# Apparent activation energy of growth from SiHCl₃ with hydrogen and chlorine blocking

Silicon grows from SiHCl₃ in H₂ on a surface where H and Cl adatoms occupy some of the sites. Heating changes the rate in two ways: it changes the rate constant, and it changes the number of free sites. The slope of an Arrhenius plot contains both. This guide derives that slope. At each **Predict** prompt, cover the lines below it and write down your own answer first.

## 1. Premises and conventions

1. The surface has a fixed number $N$ of equivalent sites. Each is free, holds one H adatom, or holds one Cl adatom. The fractions are $\theta_0$, $\theta_H$ and $\theta_{Cl}$. Other adsorbed species have zero coverage in this model.
2. Adatoms do not interact, and they are distributed at random over the sites.
3. H and Cl adatoms are in equilibrium with the gas at the surface through

$$\tfrac12 \mathrm{H_2} + {*} \rightleftharpoons \mathrm{H}{*}, \qquad \mathrm{HCl} + {*} \rightleftharpoons \mathrm{Cl}{*} + \tfrac12 \mathrm{H_2},$$

where $*$ is a free site. The gases are ideal.

4. The growth rate is

$$R = k\,P\,\theta_0^{\,n},$$

where $P$ is the partial pressure of SiHCl₃ at the surface, $k$ depends on temperature alone, and $n$ is the constant number of free sites that the rate-limiting step needs.

5. The partial pressures $P$, $P_{H_2}$ and $P_{HCl}$ at the surface stay fixed while the temperature changes.

Write $\beta = 1/(k_B T)$. The two activation energies are defined as

$$E_a = -\frac{d\ln k}{d\beta}, \qquad E_{app} = -\left(\frac{\partial \ln R}{\partial \beta}\right)_{P,\,P_{H_2},\,P_{HCl}} .$$

The heats $Q_H$ and $Q_{Cl}$ are the enthalpies released per adatom when the two reactions of premise 3 run from left to right. A positive $Q$ means an exothermic reaction. Note that $Q_{Cl}$ includes the formation of half an H₂ molecule.

## 2. The chemical potential of an adatom

Let $f_H(T)$ be the free energy change when one isolated site takes up an H atom, and $f_{Cl}(T)$ the same for Cl. With $N_H$ and $N_{Cl}$ adatoms and $N_0 = N - N_H - N_{Cl}$ free sites, the free energy of the layer is

$$G_s = N_H f_H + N_{Cl} f_{Cl} - k_B T \ln \frac{N!}{N_0!\,N_H!\,N_{Cl}!}.$$

The last term counts the arrangements, which are equally likely by premise 2.

**Predict.** Adding one H adatom raises $N_H$ by one. What else changes in the logarithm?

The number of free sites falls by one. For large numbers, Stirling's formula $\ln m! \approx m\ln m - m$ gives

$$\ln \frac{N!}{N_0!\,N_H!\,N_{Cl}!} = N\ln N - N_0 \ln N_0 - N_H \ln N_H - N_{Cl}\ln N_{Cl},$$

because the linear terms cancel. Differentiate with respect to $N_H$ at fixed $N$ and $N_{Cl}$, using $\partial N_0/\partial N_H = -1$:

$$\mu_H = \frac{\partial G_s}{\partial N_H} = f_H + k_B T\,(\ln N_H + 1 - \ln N_0 - 1) = f_H + k_B T \ln\frac{\theta_H}{\theta_0}.$$

Exchanging the labels gives $\mu_{Cl} = f_{Cl} + k_B T \ln(\theta_{Cl}/\theta_0)$.

## 3. The ratios of blocked to free sites

An ideal gas $i$ has $\mu_i = \mu_i^\circ(T) + k_B T \ln(P_i/P^\circ)$, with $P^\circ$ a fixed standard pressure. Equilibrium in the two reactions requires

$$\mu_H = \tfrac12\mu_{H_2}, \qquad \mu_{Cl} = \mu_{HCl} - \tfrac12 \mu_{H_2}.$$

**Predict.** How does the ratio of chlorinated to free sites depend on the hydrogen pressure?

Insert the chemical potentials and solve for the ratios:

$$r_H \equiv \frac{\theta_H}{\theta_0} = K_H \left(\frac{P_{H_2}}{P^\circ}\right)^{1/2}, \qquad r_{Cl} \equiv \frac{\theta_{Cl}}{\theta_0} = K_{Cl}\,\frac{P_{HCl}}{P^\circ}\left(\frac{P_{H_2}}{P^\circ}\right)^{-1/2},$$

with

$$\ln K_H = -\beta\left(f_H - \tfrac12\mu^\circ_{H_2}\right), \qquad \ln K_{Cl} = -\beta\left(f_{Cl} + \tfrac12\mu^\circ_{H_2} - \mu^\circ_{HCl}\right).$$

The chlorine ratio falls as the inverse square root of the hydrogen pressure, because H₂ is a product of the reaction that forms Cl adatoms.

## 4. How the ratios respond to temperature

Let $g(T)$ stand for any of the free energies in $K_H$ and $K_{Cl}$. Its entropy is $s = -dg/dT$, and its enthalpy is $h = g + Ts$. From $T = 1/(k_B\beta)$ follows $dT/d\beta = -k_B T^2$, so

$$\frac{d(\beta g)}{d\beta} = g + \beta\,\frac{dg}{dT}\,\frac{dT}{d\beta} = g + \beta\, s\, k_B T^2 = g + Ts = h.$$

**Predict.** What is $d\ln K_H/d\beta$, and what is its sign for an exothermic reaction?

Each free energy is replaced by its enthalpy:

$$\frac{d\ln K_H}{d\beta} = \tfrac12 h_{H_2} - h_H = Q_H, \qquad \frac{d\ln K_{Cl}}{d\beta} = h_{HCl} - \tfrac12 h_{H_2} - h_{Cl} = Q_{Cl}.$$

These are the enthalpies of reactants minus those of products, which are the heats released. An exothermic reaction has a positive derivative, so cooling increases its ratio. The pressures are fixed, and therefore

$$\frac{\partial r_H}{\partial\beta} = r_H Q_H, \qquad \frac{\partial r_{Cl}}{\partial\beta} = r_{Cl} Q_{Cl}.$$

## 5. The apparent activation energy

The fractions add up to one: $\theta_0 + \theta_H + \theta_{Cl} = \theta_0(1 + r_H + r_{Cl}) = 1$. Hence

$$\theta_0 = \frac{1}{1 + r_H + r_{Cl}}.$$

**Predict.** Differentiate $\ln\theta_0$ with respect to $\beta$. Which weights multiply the two heats?

$$\frac{\partial \ln\theta_0}{\partial \beta} = -\frac{r_H Q_H + r_{Cl} Q_{Cl}}{1 + r_H + r_{Cl}} = -(\theta_H Q_H + \theta_{Cl} Q_{Cl}).$$

The weights are the coverages, since $r_H/(1+r_H+r_{Cl}) = r_H\theta_0 = \theta_H$, and likewise for chlorine. Now take the logarithm of the rate, $\ln R = \ln k + \ln P + n\ln\theta_0$, and apply the definition of $E_{app}$. The term $\ln P$ is constant, and the other two give

$$\boxed{E_{app} = E_a + n\,(\theta_H Q_H + \theta_{Cl} Q_{Cl})}$$

The result is local: it uses the coverages and heats at the temperature where the slope is taken. It does not require the heats to be independent of temperature.

**Predict.** What does the formula give when hydrogen covers nearly every site?

With $r_H \gg 1$ and $r_H \gg r_{Cl}$, the free fraction tends to $1/r_H$ and the rate to $kP\,r_H^{-n}$. Its apparent energy is $E_a + nQ_H$, which agrees with the boxed result at $\theta_H = 1$. Each of the $n$ sites then has to be freed at the cost $Q_H$.

## 6. What happens as the surface clears

Abbreviate the mean heat per site, with free sites counted as zero, by

$$\bar Q = \theta_H Q_H + \theta_{Cl} Q_{Cl}, \qquad E_{app} = E_a + n\bar Q.$$

Take both heats as positive and let $Q_{max}$ be the larger one. Since $\theta_H + \theta_{Cl} = 1 - \theta_0$,

$$0 \le E_{app} - E_a \le n\,(1-\theta_0)\,Q_{max}.$$

The upper bound vanishes as $\theta_0 \to 1$, so $E_{app}$ tends to $E_a$ as the surface clears.

**Predict.** Does heating at fixed pressures lower $E_{app}$ at every step, or can it rise on the way?

Take $E_a$, $Q_H$ and $Q_{Cl}$ as constant over the temperature range. From $\theta_H = r_H\theta_0$,

$$\frac{\partial\theta_H}{\partial\beta} = \theta_H\,(Q_H - \bar Q), \qquad \frac{\partial\theta_{Cl}}{\partial\beta} = \theta_{Cl}\,(Q_{Cl} - \bar Q).$$

Multiply by the heats and add:

$$\frac{\partial E_{app}}{\partial\beta} = n\left(\theta_H Q_H^2 + \theta_{Cl} Q_{Cl}^2 - \bar Q^2\right).$$

The bracket is the variance of a quantity that takes the values $0$, $Q_H$ and $Q_{Cl}$ with probabilities $\theta_0$, $\theta_H$ and $\theta_{Cl}$. Written as a sum of squares, it is

$$\theta_0\bar Q^2 + \theta_H(Q_H-\bar Q)^2 + \theta_{Cl}(Q_{Cl}-\bar Q)^2 .$$

With positive heats and some sites both free and blocked, this is positive. Heating lowers $\beta$, so $E_{app}$ falls at every step. Heating also clears the surface, because $\partial\ln\theta_0/\partial\beta = -\bar Q$ is negative.

## 7. Changing the gas at fixed temperature

**Predict.** More hydrogen puts more H on the surface. Must it raise $E_{app}$?

Section 3 gives $\partial\ln r_H/\partial\ln P_{H_2} = \tfrac12$ and $\partial\ln r_{Cl}/\partial\ln P_{H_2} = -\tfrac12$. These take the places of $Q_H$ and $Q_{Cl}$ as the logarithmic derivatives of the ratios. For any small change of the ratios,

$$d\bar Q = \theta_H (Q_H - \bar Q)\,d\ln r_H + \theta_{Cl}(Q_{Cl}-\bar Q)\,d\ln r_{Cl},$$

which follows from differentiating $\bar Q = (r_H Q_H + r_{Cl}Q_{Cl})/(1+r_H+r_{Cl})$. Therefore

$$\frac{\partial E_{app}}{\partial\ln P_{H_2}} = \frac n2\left[\theta_H(Q_H-\bar Q) - \theta_{Cl}(Q_{Cl}-\bar Q)\right],$$

$$\frac{\partial E_{app}}{\partial\ln P_{HCl}} = n\,\theta_{Cl}\,(Q_{Cl}-\bar Q).$$

Hydrogen adds H adatoms and removes Cl adatoms. For positive heats and a partly blocked surface, the bracket tends to $\theta_0\theta_H Q_H > 0$ as $\theta_{Cl} \to 0$, and to $-\theta_0\theta_{Cl} Q_{Cl} < 0$ as $\theta_H \to 0$. More hydrogen can therefore raise or lower $E_{app}$, depending on the coverages.

## 8. From a local slope to two growth runs

Two runs at temperatures $T_1 < T_2$ with the same partial pressures give a slope over a finite interval. Here $\beta_1 > \beta_2$, and

$$E_{12} = \frac{\ln R(T_2) - \ln R(T_1)}{\beta_1 - \beta_2}.$$

**Predict.** How is $E_{12}$ related to the local $E_{app}$?

Integrate the definition $E_{app} = -\partial\ln R/\partial\beta$ from $\beta_2$ to $\beta_1$:

$$E_{12} = \frac{1}{\beta_1-\beta_2}\int_{\beta_2}^{\beta_1} E_{app}\,d\beta .$$

The two-run slope is the average of the local apparent energy over $\beta$. By section 6 it lies between the values at the two end temperatures.

## 9. Numerical illustration: SiHCl₃/H₂ at 950 °C

Consider a model surface at 950 °C, which is 1223.15 K. All its surface parameters are assumed:

| Quantity | Assumed value |
|---|---|
| H coverage $\theta_H$ at 950 °C | 0.06 |
| Cl coverage $\theta_{Cl}$ at 950 °C | 0.04 |
| Heat $Q_H$ | 1.0 eV |
| Heat $Q_{Cl}$ | 1.6 eV |
| Activation energy $E_a$ of $k$ | 0.20 eV |
| Number of free sites $n$ | 2 |

The partial pressures are held at the values that produce these coverages. The free fraction is 0.90, so the surface is nearly clear.

**Predict.** Is $E_{app}$ then close to $E_a$? Estimate it before reading on.

Hydrogen contributes $n\theta_H Q_H$ = 0.120 eV. Chlorine contributes $n\theta_{Cl}Q_{Cl}$ = 0.128 eV, which is more than hydrogen's share although its coverage is smaller. Adding both to $E_a$ gives

**$E_{app}$ = 0.448 eV.**

This is more than twice $E_a$. A small blocked fraction does not by itself make the two energies close. What has to be small is $n\bar Q$ compared with $E_a$, and here $n\bar Q$ exceeds $E_a$.

Now let the temperature change by 25 K in each direction at fixed partial pressures, with constant $E_a$, $Q_H$ and $Q_{Cl}$. Each ratio is scaled from its value at 950 °C by $\exp[Q(\beta-\beta_0)]$, where $\beta_0$ belongs to 950 °C and $Q$ is the heat of that adatom.

| Temperature (°C) | Free fraction $\theta_0$ | $E_{app}$ (eV) |
|---|---|---|
| 925 | 0.875 | 0.513 |
| 950 | 0.900 | 0.448 |
| 975 | 0.919 | 0.398 |

The surface clears on heating, and the apparent energy falls toward $E_a$. The slope between the two outer temperatures, calculated from the full rate law, is 0.451 eV. It lies between the two outer local values, as section 8 requires.

The fall of $E_{app}$ on heating, derived in section 6, is plotted here over a wider temperature range for the same model surface, with the partial pressures, $E_a$ = 0.20 eV, $Q_H$ = 1.0 eV, $Q_{Cl}$ = 1.6 eV and $n$ = 2 held fixed. The curve falls throughout and flattens out just above $E_a$ at the hot end. At the reference temperature of 950 °C, where the coverages of the first table apply, it still lies clearly above that limit.

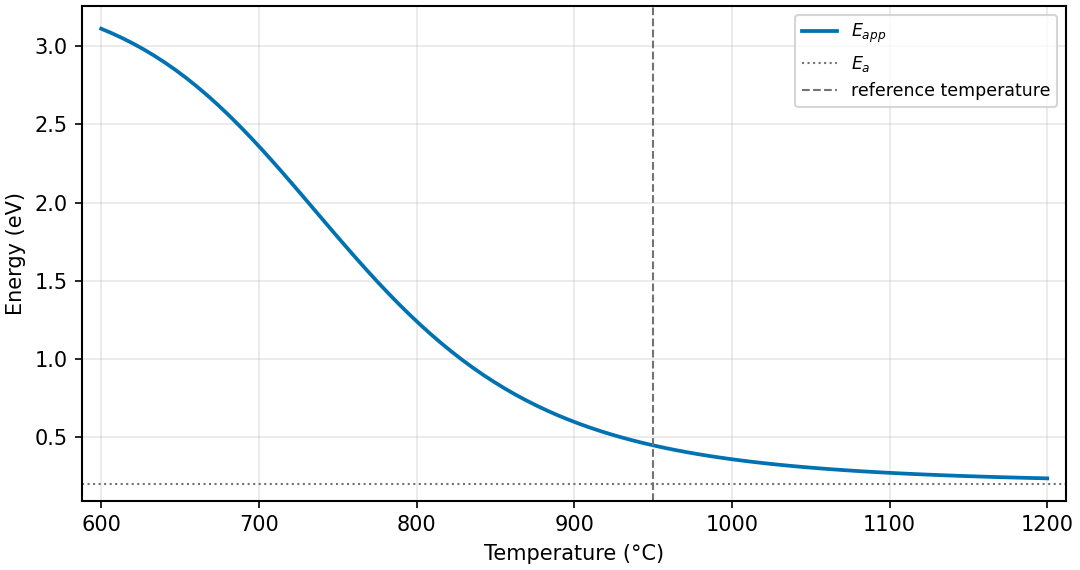

